\section*{Question}

\textbf{Why does a strong internal bond make end-on adsorption weak, and strong compared with what?}

For a diatomic AB standing on top of one metal atom M and bound through A, bond-order conservation is said to give the heat of adsorption $Q=Q_0^2/(Q_0+D)$, where $Q_0$ is the depth of the M--A bond and $D$ the energy of the A--B bond. Why is $Q_0$ squared? What happens when either energy is small or large, and where do the regimes cross over? I would like numbers for a model of N$_2$ bound through one N atom on Ni(110).

\section*{Answer}

The internal bond is strong or weak compared with $Q_0$: the ratio $Q_0/D$ fixes how much bond order the molecule hands to the surface.

\subsection*{Premises}

\begin{enumerate}
\item A bond of length $r$ has the order $x=\exp[-(r-r_0)/a]$, where $r_0$ is its equilibrium length in isolation and $a$ its range. Its potential energy has the Morse form $-\varepsilon(2x-x^2)$, with $\varepsilon=Q_0$ for M--A and $\varepsilon=D$ for A--B.
\item Bond energies add. There is one molecule on a rigid surface, and B does not interact with the metal.
\item The bond orders obey $x_{MA}+x_{AB}=1$, the value for the free molecule.
\item The nuclei are classical and at rest, so $Q_0$ and $D$ are well depths. The heat of adsorption $Q$ is the energy released on going from the free molecule to the adsorbed minimum, and is positive for binding.
\end{enumerate}

The results hold within these premises.

\subsection*{Dimensional analysis}

The two equilibrium lengths and the two ranges enter through the bond orders alone. Since we optimise over those orders, all four lengths drop out of $Q$. Two energies remain, so
\begin{equation}
Q=Q_0\,f(\rho),\qquad \rho=\frac{Q_0}{D}.
\end{equation}
Without premise 3 both orders would settle at 1, giving $f=1$. Any weakening therefore comes from the constraint.

\subsection*{The optimum}

Put $x_{MA}=x$ and $x_{AB}=1-x$, with $0<x<1$. The A--B binding energy becomes $D(1-x^2)$, and the energy released relative to the free molecule is
\begin{equation}\label{eq:W}
W(x)=Q_0(2x-x^2)-Dx^2 .
\end{equation}
Completing the square gives
\begin{equation}
W(x)=\frac{Q_0^2}{Q_0+D}-(Q_0+D)\left(x-\frac{Q_0}{Q_0+D}\right)^2 .
\end{equation}
The maximum lies inside the allowed interval for any positive $Q_0$ and $D$:
\begin{equation}\label{eq:Q}
x_*=\frac{\rho}{1+\rho},\qquad Q=Q_0x_*=\frac{Q_0^2}{Q_0+D}.
\end{equation}
Thus $f=x_*$. The molecule receives the same fraction of the on-top atomic binding energy as the M--A bond receives of the bond order.

\subsection*{Small $Q_0$ or large $D$}

For $\rho<1$ the geometric series gives
\begin{equation}
Q=\frac{Q_0^2}{D}\left(1-\rho+\rho^2-\dots\right).
\end{equation}
The square can be read from \eqref{eq:W}. At small $x$ the new bond gains $2Q_0x$, while the internal bond, which starts at its minimum, loses $Dx^2$. The balance is at $x\simeq\rho$, with a gain $2Q_0^2/D$ and a cost half as large.

Dividing by \eqref{eq:Q} shows that the leading term equals $(1+\rho)Q$ and the first two terms together equal $(1-\rho^2)Q$. Since $Q/Q_0<\rho$, a large enough $D$ makes adsorption weak however deep the M--A well is.

\subsection*{Large $Q_0$ or small $D$}

For $\rho>1$, expand in $1/\rho$:
\begin{equation}
Q=Q_0-D+\frac{D^2}{Q_0+D}
 =Q_0\left(1-\frac1\rho+\frac1{\rho^2}-\dots\right).
\end{equation}
Here $x_*\to1$. The first two terms, $Q_0-D$, are the energy released by breaking AB and binding A while B goes free. The leading term equals $(1+1/\rho)Q$, and the first two together equal $(1-1/\rho^2)Q$.

\subsection*{The crossover between them}

The asymptotes $Q_0^2/D$ and $Q_0$ meet at $\rho=1$, where the bond order is shared equally and $Q=Q_0/2$. The local scaling exponents are
\begin{equation}\label{eq:slopes}
\frac{\partial\ln Q}{\partial\ln Q_0}=2-x_*,\qquad
\frac{\partial\ln Q}{\partial\ln D}=-(1-x_*).
\end{equation}
They sum to 1, as dimensional analysis requires. With increasing $\rho$ they run from $(2,-1)$ through $(3/2,-1/2)$ at the crossover to $(1,0)$.

The heat of adsorption bends smoothly from slope 2 to slope 1 when $Q/D$ is plotted against $\rho$ on logarithmic axes, which amounts to deepening the M--A well at fixed $D$. It stays below both asymptotes, $Q_0^2/D$ and $Q_0$, and falls furthest short of the lower one, by a factor of 2, where they cross at $\rho=1$.

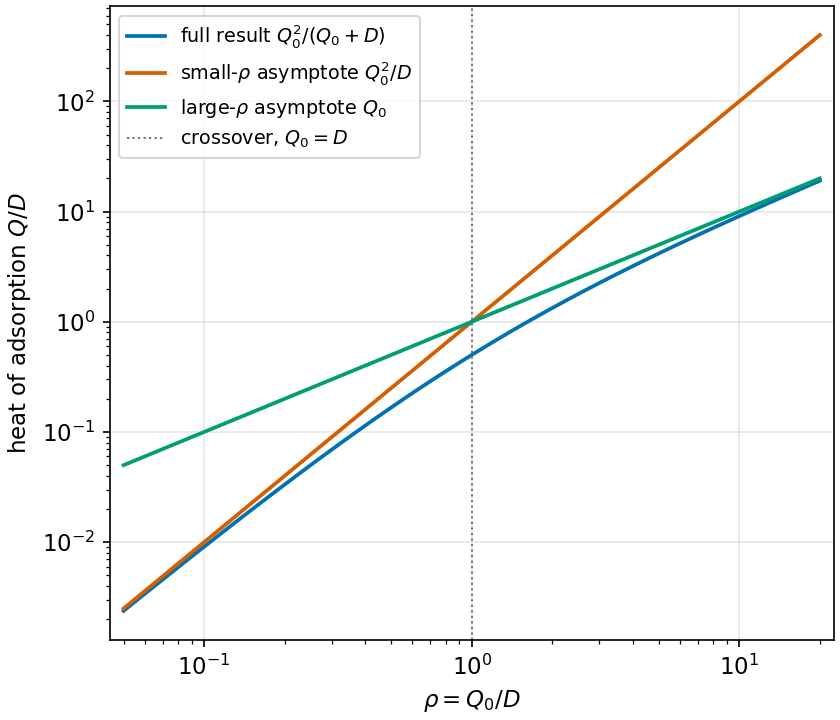

The geometry crosses over at the same point. Inverting the definition of bond order gives the stretches $\Delta r=r-r_0$:
\begin{equation}\label{eq:stretch}
\frac{\Delta r_{AB}}{a_{AB}}=\ln(1+\rho),\qquad
\frac{\Delta r_{MA}}{a_{MA}}=\ln\left(1+\frac1\rho\right).
\end{equation}
For small $\rho$ these are $\rho-\rho^2/2+\dots$ and $\ln(1/\rho)+\rho+\dots$, so the molecule approaches its free length while its distance from the metal grows logarithmically. The replacement $\rho\to1/\rho$ exchanges the two expressions and gives the large-$\rho$ behaviour.

\subsection*{Crossing a given energy scale}

The well depth at which $Q$ reaches a chosen energy $E$ is the positive root of $Q_0^2=E(Q_0+D)$:
\begin{equation}\label{eq:inverse}
Q_0=\frac E2+\sqrt{\frac{E^2}{4}+DE}\simeq
\begin{cases}
\sqrt{DE}+E/2, & E\ll D,\\
E+D-D^2/E, & E\gg D.
\end{cases}
\end{equation}
With $E=k_BT\ll D$, the heat of adsorption passes the thermal energy when $Q_0$ is near the geometric mean $\sqrt{Dk_BT}$.

\subsection*{Coordination number}

Let A touch $n$ equivalent metal atoms, each bond having depth $Q_0$, with orders $x_i$ whose sum $x$ replaces $x_{MA}$ in premise 3. Because
\begin{equation}
\sum_i x_i^2=\frac{x^2}{n}+\sum_i\left(x_i-\frac xn\right)^2,
\end{equation}
equal sharing binds best and yields $Q_0(2x-x^2/n)$. For a lone atom we impose $x=1$. For the molecule we subtract $Dx^2$ and maximise as before. The atomic and molecular heats are
\begin{equation}\label{eq:n}
Q_A=Q_0\left(2-\frac1n\right),\qquad
Q_n=\frac{Q_0^2}{Q_0/n+D}.
\end{equation}
The second requires the optimal order $\rho/(1+\rho/n)$ to be below 1, which holds for every $n$ when $\rho<1$. At $n=1$ it reduces to \eqref{eq:Q}, and at large $n$ it tends to $(Q_0^2/D)(1-\rho/n+\dots)$. Relative to the top site,
\begin{equation}
\frac{Q_n}{Q}=\frac{1+\rho}{1+\rho/n}=1+\left(1-\frac1n\right)\rho+O(\rho^2).
\end{equation}
Raising $n$ can therefore gain the atom a factor approaching 2, but the molecule a factor approaching $1+\rho$. Since $Q_n>Q$ for $n>1$, the on-top geometry in \eqref{eq:Q} is an imposed condition.

\subsection*{Crossover to dissociation}

A homonuclear molecule that splits into two distant atoms, each in an $n$-fold site, releases $Q_{\rm dis}=2Q_A-D$. Compared with the on-top molecule,
\begin{equation}
\frac{Q_{\rm dis}-Q}{D}=\frac{(3-2/n)\,\rho(1+\rho)-1}{1+\rho}.
\end{equation}
The numerator increases with $\rho$, so the atoms have the lower energy above
\begin{equation}\label{eq:rhod}
\rho_d=\frac12\left(\sqrt{\frac{7n-2}{3n-2}}-1\right).
\end{equation}
This threshold falls from 0.618 at $n=1$ to 0.264 as $n\to\infty$. It lies below 1 throughout, so an on-top homonuclear molecule that is stable against dissociation is on the small-$\rho$ side of the crossover.

\subsection*{Numbers for a model of N$_2$ on Ni(110)}

Take the assumed round values $Q_0=3$ eV for Ni--N and $D=10$ eV for N--N, with an assumed $n=4$ equivalent neighbours in the site of a lone atom. The results below belong to this model and are not measured properties of N$_2$ or nickel.

The ratio is $\rho=0.300$, and the Ni--N bond takes the order $x_*=0.231$.

\begin{center}
\begin{tabular}{lr}
Quantity & Energy (eV)\\
\hline
Gain in the Ni--N bond, $Q_0(2x_*-x_*^2)$ & 1.225\\
Loss in the N--N bond, $Dx_*^2$ & 0.533\\
Heat of adsorption on top, $Q$ & 0.692\\
Leading term, $Q_0^2/D$ & 0.900\\
Two terms, $(Q_0^2/D)(1-\rho)$ & 0.630\\
Molecule in the $n$-fold site, $Q_n$ & 0.837\\
Atom in the $n$-fold site, $Q_A$ & 5.250\\
Dissociative adsorption, $Q_{\rm dis}$ & 0.500\\
\end{tabular}
\end{center}

The on-top molecule is bound by 13\% of the energy that holds a lone atom in its $n$-fold site. The exponents \eqref{eq:slopes} are $1.77$ for $Q_0$ and $-0.769$ for $D$, so $Q$ is more sensitive to a fractional change in the metal bond than to the same change in the internal bond. By \eqref{eq:stretch}, the N--N bond stretches by 0.262 of its range, and the Ni--N bond by 1.47 times its range.

At 300 K the heat of adsorption is $26.8\,k_BT$. By \eqref{eq:inverse} it would drop to $k_BT$ at $Q_0=0.522$ eV, for which the geometric-mean estimate is 0.508 eV.

The dissociation threshold \eqref{eq:rhod} is $\rho_d=0.306$, slightly above the model's $\rho$. The on-top molecule lies 0.19 eV below the two adsorbed atoms, and raising $Q_0$ by 2.1\%, to 3.06 eV, brings the two states to the same energy.